# Covered fraction under a steady arsenic beam: cascade zones that anneal while the implant runs

In the model on this page, each arsenic ion that enters the silicon leaves one disordered cascade zone. The zone is temporary: it lasts for a random time set by the temperature and then disappears. The covered fraction $f(t)$ is the expected share of the wafer surface that lies under at least one live zone at time $t$. It depends on the ion flux as well as on the dose, and the problem below shows how.

## Problem

A wafer held at 50 °C is implanted with singly charged arsenic ions. The beam is uniform and steady, and it is switched on at $t=0$ over a surface without zones.

**Given conditions**

- Ion current density: $j$ = 0.05 A m⁻², which is 5.0 µA cm⁻²
- First observation time: $t_1$ = 0.2 s
- Target covered fraction after beam-off: $f_\mathrm{c}$ = 0.1

**Assumed model parameters**

- Diameter of a zone, projected onto the surface: $d$ = 5 nm
- Attempt rate for the removal of a zone: $\nu$ = 10¹³ s⁻¹
- Activation energy for the removal of a zone: $E$ = 0.8 eV

**Premises**

1. Hits are independent and random in place and time, with mean number $J$ per unit area and unit time (a Poisson process). They also fall on the surroundings of the observed region, so that its edge plays no part.
2. Each hit leaves one zone, and every zone projects onto the surface as a disc of the same area $A$.
3. A live zone disappears as a whole, with the constant probability per unit time $\nu\,e^{-E/k_\mathrm{B}T}$. Its lifetime depends neither on other zones nor on later hits.
4. No damage remains after a zone has disappeared.

**Find**

- (a) the ion flux, the zone area and the mean lifetime;
- (b) the covered fraction at $t_1$ and at saturation;
- (c) the covered fraction when the dose of part (b) at $t_1$ is delivered at half the flux in twice the time;
- (d) the overlap flux, defined as the flux at which a surface point has on average one live zone over it at saturation, and the temperature at which the given beam has this flux;
- (e) the time after beam-off, starting from saturation, at which the covered fraction has fallen to $f_\mathrm{c}$.

The numerical results belong to the model with these assumed parameters.

## Deriving the formula

### Survival of one zone

By premise 3, the probability $S(u)$ that a zone is still live at age $u$ obeys $dS/du=-S/\tau$ with $S(0)=1$. Therefore

$$S(u)=e^{-u/\tau},\qquad \tau=\frac{1}{\nu}\,e^{E/k_\mathrm{B}T}.$$

The mean lifetime is $\int_0^\infty S(u)\,du=\tau$.

### Zones over one surface point

Pick a point $P$ on the surface. A disc covers $P$ if its centre lies within $d/2$ of $P$, that is, inside a disc of area $A$ around $P$. Hits that can cover $P$ thus arrive at the rate $JA$, which has the unit s⁻¹.

Take the hits that arrive between $s$ and $s+ds$. The probability that one of them covers $P$ and is still live at the later time $t$ is $JA\,e^{-(t-s)/\tau}\,ds$, to first order in $ds$. The probability that this time slice leaves no live zone over $P$ is

$$1-JA\,e^{-(t-s)/\tau}\,ds .$$

Different slices are independent, so their probabilities multiply. The logarithm of the product becomes an integral as $ds\to0$:

$$\ln P_0(t)=-\int_0^t JA\,e^{-(t-s)/\tau}\,ds=-m(t),$$

$$m(t)=JA\tau\left(1-e^{-t/\tau}\right).$$

Here $P_0$ is the probability that $P$ is uncovered, and $m$ is the mean number of live zones over $P$. All points are equivalent, so the expected covered share of the surface equals the probability that one point is covered:

$$\boxed{f(t)=1-\exp\!\left\{-JA\tau\left(1-e^{-t/\tau}\right)\right\}}$$

For $t\to\infty$ the mean number tends to $\mu=JA\tau$, and the covered fraction saturates at $f_\infty=1-e^{-\mu}$.

### Check by counting gains and losses

Let $P_n$ be the probability that exactly $n$ live zones lie over $P$. A new hit raises $n$ by one at the rate $JA$. Each of the $n$ zones disappears at the rate $1/\tau$. For $n\ge1$ this gives

$$\frac{dP_n}{dt}=JA\,(P_{n-1}-P_n)+\frac{(n+1)P_{n+1}-nP_n}{\tau},$$

and for $n=0$ the terms with $P_{n-1}$ and $nP_n$ drop out. Insert the Poisson distribution $P_n=e^{-m}m^n/n!$. Since $(n+1)P_{n+1}=mP_n$ and $nP_n=mP_{n-1}$, the right side becomes $(JA-m/\tau)(P_{n-1}-P_n)$. The left side is $(dm/dt)(P_{n-1}-P_n)$. They agree because $dm/dt=JA-m/\tau$, which the $m(t)$ above satisfies with $m(0)=0$.

## Solution

### (a) Flux, area and lifetime

Each ion carries one elementary charge $e$, so the flux is $J=j/e$:

$J$ = (0.05 A m⁻²) / (1.602 × 10⁻¹⁹ C) = 3.12 × 10¹⁷ m⁻² s⁻¹ = 3.12 × 10¹³ cm⁻² s⁻¹.

The zone area is $A=\pi d^2/4$:

$A$ = π × (5 nm)² / 4 = 19.6 nm² = 1.96 × 10⁻¹³ cm².

The absolute temperature is $T$ = (50 + 273.15) K = 323.15 K, and the thermal energy is $k_\mathrm{B}T$ = 27.85 meV. The exponent $E/k_\mathrm{B}T$ is 28.73, a pure number. Hence

$\tau$ = exp(28.73) / (10¹³ s⁻¹) = 0.300 s.

### (b) Covered fraction at the first observation and at saturation

Hits that can cover a given point arrive at the rate $JA$ = 6.13 s⁻¹. Multiplication by the mean lifetime gives the saturated mean number of live zones over a point:

$\mu=JA\tau$ = (6.13 s⁻¹) × (0.300 s) = 1.84.

At $t_1$ the factor $1-e^{-t_1/\tau}$ is 0.487. The mean number is then $m(t_1)$ = 0.894, and

- at $t_1$: $f(t_1)=1-e^{-m(t_1)}$ = 0.591;
- at saturation: $f_\infty=1-e^{-\mu}$ = 0.841.

If the zones were permanent, $\tau\to\infty$ would turn $m(t_1)$ into $JAt_1$. The covered fraction at $t_1$ would then be 0.706. The difference between this value and $f(t_1)$ is the effect of annealing during the implant.

### (c) Same dose at half the flux

The dose is $\Phi=Jt$. At $t_1$ it is 6.24 × 10¹² cm⁻². Written with the dose, the mean number is

$$m=\Phi A\,g\!\left(\frac{t}{\tau}\right),\qquad g(x)=\frac{1-e^{-x}}{x}=\int_0^1 e^{-xy}\,dy .$$

The integrand falls as $x$ grows for every $y>0$, so $g$ falls too. At fixed dose, a longer exposure therefore leaves a smaller covered fraction at its end.

For the flux $J/2$ and the time $2t_1$,

$$m=\frac{JA\tau}{2}\left(1-e^{-2t_1/\tau}\right),$$

which is 0.676. The covered fraction is 0.492, compared with 0.591 at the full flux.

At every dose above zero, the covered fraction is lower for the flux $J/2$ than for $J$, and both curves lie below the one for permanent zones. The curves show $f$ at the moment when the dose $\Phi$ has been delivered, for a wafer at 50 °C with $\tau$ = 0.300 s and $d$ = 5 nm. The vertical line marks the dose used here, 6.24 × 10¹² cm⁻².

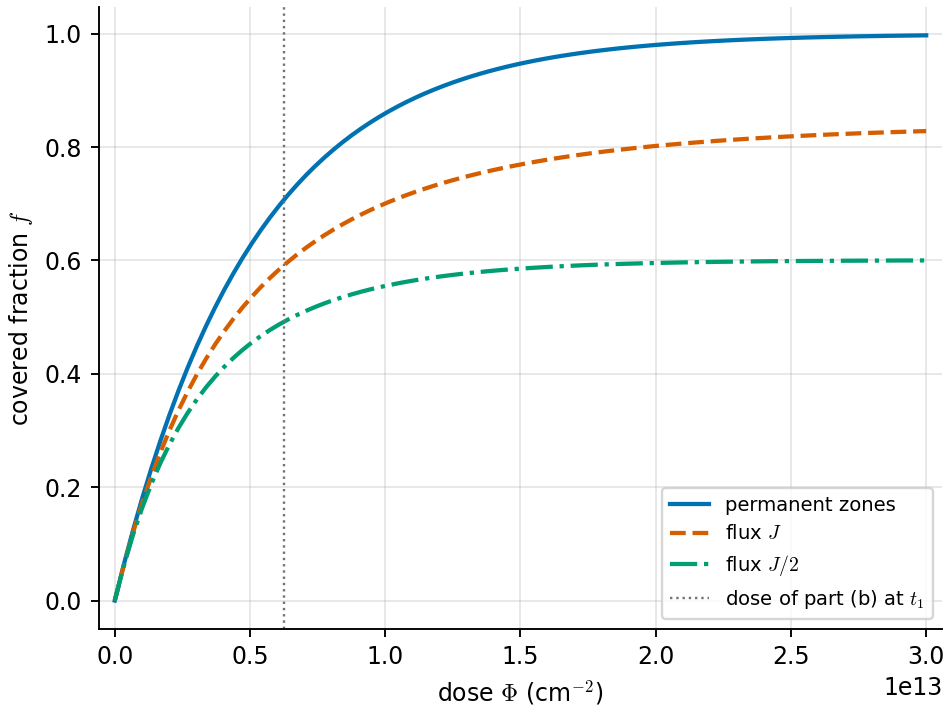

### (d) Overlap flux and overlap temperature

The definition of the overlap flux $J^*$ requires $J^*A\tau=1$:

$$J^*=\frac{1}{A\tau},\qquad f_\infty=1-e^{-J/J^*}.$$

With the values of part (a),

$J^*$ = 1 / [(1.96 × 10⁻¹³ cm²) × (0.300 s)] = 1.70 × 10¹³ cm⁻² s⁻¹.

The matching current density is $eJ^*$ = 2.72 µA cm⁻². The given beam lies above it.

At $J=J^*$ the areas of all live zones add up to the surface area on average, yet the surface is not fully covered, because zones overlap. The Poisson distribution with mean 1 gives these shares:

- uncovered: $1/e$ = 0.368;
- under exactly one zone: $1/e$ = 0.368;
- under two or more zones: $1-2/e$ = 0.264.

The covered fraction at the overlap flux is thus $1-1/e$ = 0.632.

For a fixed beam, the condition $JA\tau(T)=1$ selects a temperature. Inserting $\tau(T)$ gives $\nu\,e^{-E/k_\mathrm{B}T^*}=JA$, and for $\nu>JA$

$$T^*=\frac{E}{k_\mathrm{B}\ln\!\left[\nu/(JA)\right]} .$$

The result is $T^*$ = 330.1 K, or 57.0 °C. The same beam at three wafer temperatures gives:

| Wafer temperature (°C) | $\tau$ (s) | $\mu=J/J^*$ | $f_\infty$ |
|---|---|---|---|
| 40 | 0.750 | 4.60 | 0.990 |
| 50 | 0.300 | 1.84 | 0.841 |
| 60 | 0.127 | 0.775 | 0.539 |

Warming shortens the lifetime, which raises $J^*$ and lowers the saturated coverage.

### (e) Clearing after beam-off

Let $u$ be the time since the beam was switched off at saturation. No new zones arrive, and each live zone survives the further time $u$ with probability $e^{-u/\tau}$, whatever its age. The mean number over a point is then $\mu e^{-u/\tau}$, and

$$f(u)=1-\exp\!\left(-\mu e^{-u/\tau}\right).$$

Setting $f(u_\mathrm{c})=f_\mathrm{c}$ and solving for the time gives

$$u_\mathrm{c}=\tau\ln\!\left[\frac{\mu}{-\ln(1-f_\mathrm{c})}\right].$$

With $-\ln(1-f_\mathrm{c})$ = 0.105,

$u_\mathrm{c}$ = (0.300 s) × ln(1.84 / 0.105) = 0.856 s.

It would be wrong to let $f$ itself decay as $e^{-u/\tau}$. That shortcut gives $\tau\ln(f_\infty/f_\mathrm{c})$ = 0.638 s, which is too short. With $m=\mu e^{-u/\tau}$, the relative rate of clearing is

$$-\frac{1}{f}\frac{df}{du}=\frac{1}{\tau}\,\frac{m}{e^{m}-1}<\frac{1}{\tau},$$

since $e^m>1+m$ for $m>0$. A point under several zones becomes clear when the last of them disappears.

## Results

| Quantity | Value |
|---|---|
| Ion flux $J$ | 3.12 × 10¹³ cm⁻² s⁻¹ |
| Mean lifetime $\tau$ | 0.300 s |
| Covered fraction at $t_1$ | 0.591 |
| Saturated covered fraction $f_\infty$ | 0.841 |
| Covered fraction, same dose at half the flux | 0.492 |
| Overlap flux $J^*$ | 1.70 × 10¹³ cm⁻² s⁻¹ |
| Overlap temperature $T^*$ for the given beam | 57.0 °C |
| Clearing time $u_\mathrm{c}$ | 0.856 s |